# Local pressure at an Al(100)/liquid interface: which parts depend on the contour?

## Question

I am computing pressure profiles for a model of liquid aluminium on its (100) crystal face. The normal is $z$, with the crystal below. The cell is periodic in $x$ and $y$, no pair interacts across its ends in $z$, and there is no external field. The atoms are classical, have mass $m$ and interact through a Morse potential,

$$u(r)=D\left[\left(1-e^{-\kappa(r-r_0)}\right)^2-1\right].$$

The assumed parameters are $D$ = 0.25 eV, $\kappa$ = 15 nm⁻¹, $r_0$ = 0.28 nm, an fcc lattice constant $a$ = 0.40 nm, and a cutoff of 0.36 nm beyond which the force is zero. The cross-section is $A=(5a)^2$ = 4 nm².

For a check by hand I take six atoms from one frame:

- four atoms C of the top crystal layer, at $(\pm a/2,0,0)$ and $(0,\pm a/2,0)$;
- a liquid atom L above their hollow, at $(0,0,z_L)$ with $z_L$ = 0.18 nm;
- a liquid atom M at $(x_M,0,z_M)$ with $x_M$ = 0.24 nm and $z_M$ = 0.40 nm.

My questions:

1. What do the pairs among these atoms contribute to $P_N=P_{zz}$, and why does the method of planes need no contour? What is the mean kinetic part at $T$ = 930 K, on a plane with an assumed mean density $n$ = 50 nm⁻³?
2. What do they contribute to $P_T=(P_{xx}+P_{yy})/2$ with the Irving–Kirkwood and Harasima contours, in bins of width $\Delta$ = 0.10 nm centred at $0,\Delta,\dots,4\Delta$?
3. Do the two contours agree on $\int(P_N-P_T)\,dz$?

## Answer

$P_N(z)$ and the integral are independent of the contour, while $P_T(z)$ depends on it. All three statements follow from momentum balance. The numbers below are those of your Morse model.

### Where the contour comes from

Take pressure positive in compression, and sum over repeated Cartesian indices $\alpha,\beta$. With $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ (nearest lateral image), the force on $i$ from $j$ is $\mathbf f_{ij}=\varphi\,\mathbf r_{ij}/r_{ij}=-\mathbf f_{ji}$, where

$$\varphi(r)=-u'(r)=2\kappa D\left[e^{-2\kappa(r-r_0)}-e^{-\kappa(r-r_0)}\right]$$

is positive for repulsion. The net force on $i$ is $\mathbf F_i=\sum_{j\ne i}\mathbf f_{ij}$.

The pressure tensor is required to satisfy $\partial_t g_\alpha=-\partial_\beta P_{\alpha\beta}$, with momentum density $\mathbf g=\sum_i\mathbf p_i\,\delta(\mathbf r-\mathbf r_i)$. Newton's equations give

$$\partial_t g_\alpha=-\partial_\beta\sum_i\frac{p_{i\alpha}p_{i\beta}}{m}\delta(\mathbf r-\mathbf r_i)+\frac12\sum_{i\ne j}f_{ij,\alpha}\left[\delta(\mathbf r-\mathbf r_i)-\delta(\mathbf r-\mathbf r_j)\right],$$

where the second sum runs over ordered pairs. For any contour $C_{ij}$ from $\mathbf r_i$ to $\mathbf r_j$, the gradient theorem gives

$$\partial_\beta\int_{C_{ij}}dl_\beta\,\delta(\mathbf r-\mathbf l)=\delta(\mathbf r-\mathbf r_i)-\delta(\mathbf r-\mathbf r_j).$$

Momentum balance is therefore satisfied by $P=P^K+P^U$, with

$$P^K_{\alpha\beta}=\sum_i\frac{p_{i\alpha}p_{i\beta}}{m}\delta(\mathbf r-\mathbf r_i),\qquad P^U_{\alpha\beta}=-\frac12\sum_{i\ne j}f_{ij,\alpha}\int_{C_{ij}}dl_\beta\,\delta(\mathbf r-\mathbf l).\tag{1}$$

Every contour yields the same divergence, so momentum balance cannot select one. Averaging over the cross-section replaces $\delta(\mathbf r-\mathbf l)$ by $\delta(z-l_z)/A$.

### 1. The normal component

For $\beta=z$ the integrand is a total differential in $l_z$, so the end points fix the integral:

$$\int_{C_{ij}}dl_z\,\delta(z-l_z)=\tfrac12\left[\operatorname{sgn}(z_j-z)-\operatorname{sgn}(z_i-z)\right].$$

Insert this in (1) and swap $i$ and $j$ in the term containing $z_j$. Since $\mathbf f_{ji}=-\mathbf f_{ij}$, the two terms are equal, and

$$P_N(z)=\frac1A\sum_i\frac{p_{iz}^2}{m}\delta(z-z_i)+\frac1A\sum_i\frac{F_{iz}}{2}\operatorname{sgn}(z_i-z).\tag{2}$$

This is the **method of planes**, and the contour has dropped out.

**Kinetic part.** Integrated over time, each passage of an atom through the plane turns $(p_{iz}^2/m)\,\delta(z-z_i)$ into $|p_{iz}|$. The average over a time $\tau$ is thus the momentum flux $\sum_{\text{crossings}}|p_{iz}|/(A\tau)$. In the canonical ensemble $\langle p_\alpha p_\beta\rangle=mk_BT\,\delta_{\alpha\beta}$, independently of position, so

$\langle P_N^K\rangle=\langle P_T^K\rangle=nk_BT$ = **642 MPa**.

**Pair part.** Equation (1) is additive over pairs, so your six atoms can be treated separately. For a pair with lateral separation $\rho$ and height difference $d=|z_i-z_j|$, define the weights

$$w_N=\frac{\varphi\,d^2}{Ar},\qquad w_T=\frac12\,\frac{\varphi\,\rho^2}{Ar},\qquad r=\sqrt{\rho^2+d^2}.$$

The diagonals of the C square and all C–M distances exceed the cutoff. Nine pairs remain. The weights in the table are summed over each class.

| Class | Pairs | $\rho$ (nm) | $d$ (nm) | $r$ (nm) | $\varphi$ (pN) | $w_N$ (mN/m) | $w_T$ (mN/m) |
|---|---|---|---|---|---|---|---|
| CC | 4 | 0.283 | 0 | 0.283 | -48.1 | 0 | -6.80 |
| CL | 4 | 0.200 | 0.180 | 0.269 | 252.1 | 30.36 | 18.74 |
| LM | 1 | 0.240 | 0.220 | 0.326 | -300.4 | -11.16 | -6.64 |

Each pair exerts a $z$ force $\varphi d/r$ on its upper atom and the opposite force on its lower one. The net $z$ forces are:

- on the four C atoms together, $F_C=-4(\varphi d/r)_{CL}$ = -674.7 pN;
- on M, $F_M=(\varphi d/r)_{LM}$ = -203.0 pN;
- on L, $F_L=-F_C-F_M$ = 877.7 pN.

Equation (2) gives:

- for $0<z<z_L$, $P_N^U=\tfrac12(-F_C+F_L+F_M)/A$ = **168.7 MPa**;
- for $z_L<z<z_M$, $P_N^U=\tfrac12(-F_C-F_L+F_M)/A$ = **-50.7 MPa**.

Outside these intervals the contribution vanishes, because the forces sum to zero. Each value equals $w_N/d$ of the class that straddles the plane.

### 2. The tangential component

The lateral terms of (1) contain $\int dl_x\,\delta(z-l_z)$ and $\int dl_y\,\delta(z-l_z)$. These record the height at which the contour moves sideways.

The **Irving–Kirkwood** contour is the straight line, which spreads the sideways motion evenly over the height $d$:

$$P_T^{U,\mathrm{IK}}(z)=\sum_{i<j}\frac{w_T}{d}\,\chi_{ij}(z).\tag{3}$$

Here $\chi_{ij}$ is 1 between $z_i$ and $z_j$ and 0 elsewhere. For $d=0$, $\chi_{ij}/d$ is replaced by $\delta(z-z_i)$.

The **Harasima** contour moves sideways at the height of its starting atom and then runs along $z$. Both orders of each pair occur in (1), so each end receives half the weight:

$$P_T^{U,\mathrm H}(z)=\sum_{i<j}\frac{w_T}{2}\left[\delta(z-z_i)+\delta(z-z_j)\right].\tag{4}$$

A bin average is the weight inside the bin divided by $\Delta$. The bin centred on the crystal layer holds the whole CC weight and a height $\Delta/2$ of each CL line, so:

- Irving–Kirkwood gives $\left[w_T^{CC}+w_T^{CL}\,\Delta/(2z_L)\right]/\Delta$ = -15.9 MPa;
- Harasima gives $\left[w_T^{CC}+w_T^{CL}/2\right]/\Delta$ = 25.7 MPa.

Treating the other bins in the same way gives:

| Bin centre | $P_N^U$ (MPa) | $P_T^{U,\mathrm{IK}}$ (MPa) | $P_T^{U,\mathrm H}$ (MPa) |
|---|---|---|---|
| $0$ | 84.3 | -15.9 | 25.7 |
| $\Delta$ | 168.7 | 104.1 | 0 |
| $2\Delta$ | 15.1 | 10.1 | 60.5 |
| $3\Delta$ | -50.7 | -30.2 | 0 |
| $4\Delta$ | -25.4 | -15.1 | -33.2 |

In the first bin, the same positions and forces give lateral tension with one contour and lateral compression with the other.

### 3. The integral

Integrating (1) over all $z$ removes the delta function and leaves $\int_{C_{ij}}dl_\beta=-r_{ij,\beta}$ for any contour. Hence

$$\Gamma\equiv\int\left(P_N^U-P_T^U\right)dz=\sum_{i<j}(w_N-w_T)=\frac1A\sum_{i<j}\frac{\varphi}{r}\left(d^2-\frac{\rho^2}{2}\right).\tag{5}$$

Summing each column of the bin table and multiplying by $\Delta$ gives 19.20 mN/m for the normal component. The tangential sums are 5.30 mN/m (Irving–Kirkwood) and 5.30 mN/m (Harasima). With either contour, your nine pairs contribute

$\Gamma$ = **13.9 mN/m**.

When (5) is summed over all pairs in the cell and averaged canonically, it gives the full $\int\langle P_N-P_T\rangle\,dz$, because the two kinetic parts cancel.

Equation (5) also follows without any contour. Scale lateral lengths by $e^{\epsilon/2}$ and heights by $e^{-\epsilon}$, which preserves the volume. At $\epsilon=0$ the area changes at the rate $A$ and each pair distance at the rate $(\rho^2/2-d^2)/r$. With $U=\sum_{i<j}u(r_{ij})$ and $u'=-\varphi$,

$$\frac{\partial U}{\partial A}=\frac1A\frac{\partial U}{\partial\epsilon}=\frac1A\sum_{i<j}\frac{\varphi}{r}\left(d^2-\frac{\rho^2}{2}\right)=\Gamma.$$

So $\Gamma$ is the work per unit added area needed to stretch the configuration uniformly at fixed volume, and the contour determines how that work is assigned to heights $z$.

At which heights does each contour place this work? The plot shows $P_N^U-P_T^U$ for your nine pairs, taken from (2)–(4) without binning and integrated from below the crystal layer up to $z$. The two curves jump in opposite directions at the crystal layer, $z=0$, and only the Harasima curve jumps again at $z_L$ and $z_M$, but above the atom M both have reached the same $\Gamma$ = 13.9 mN/m.

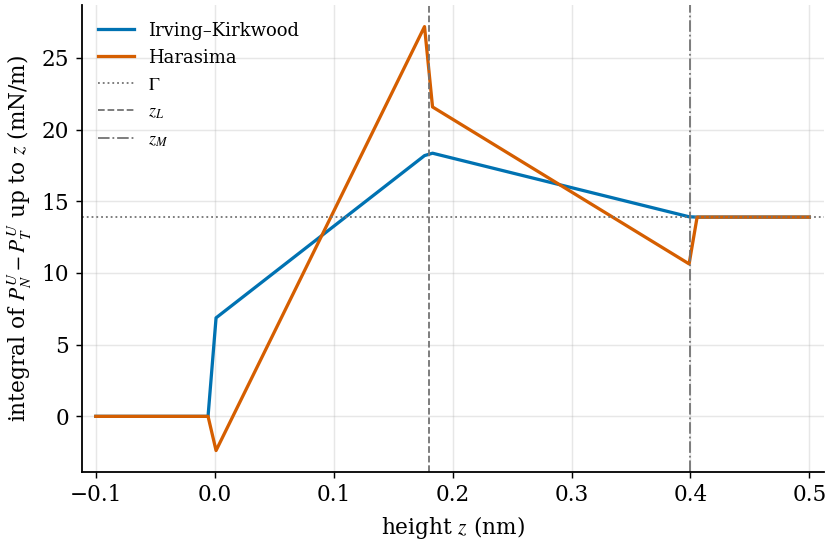

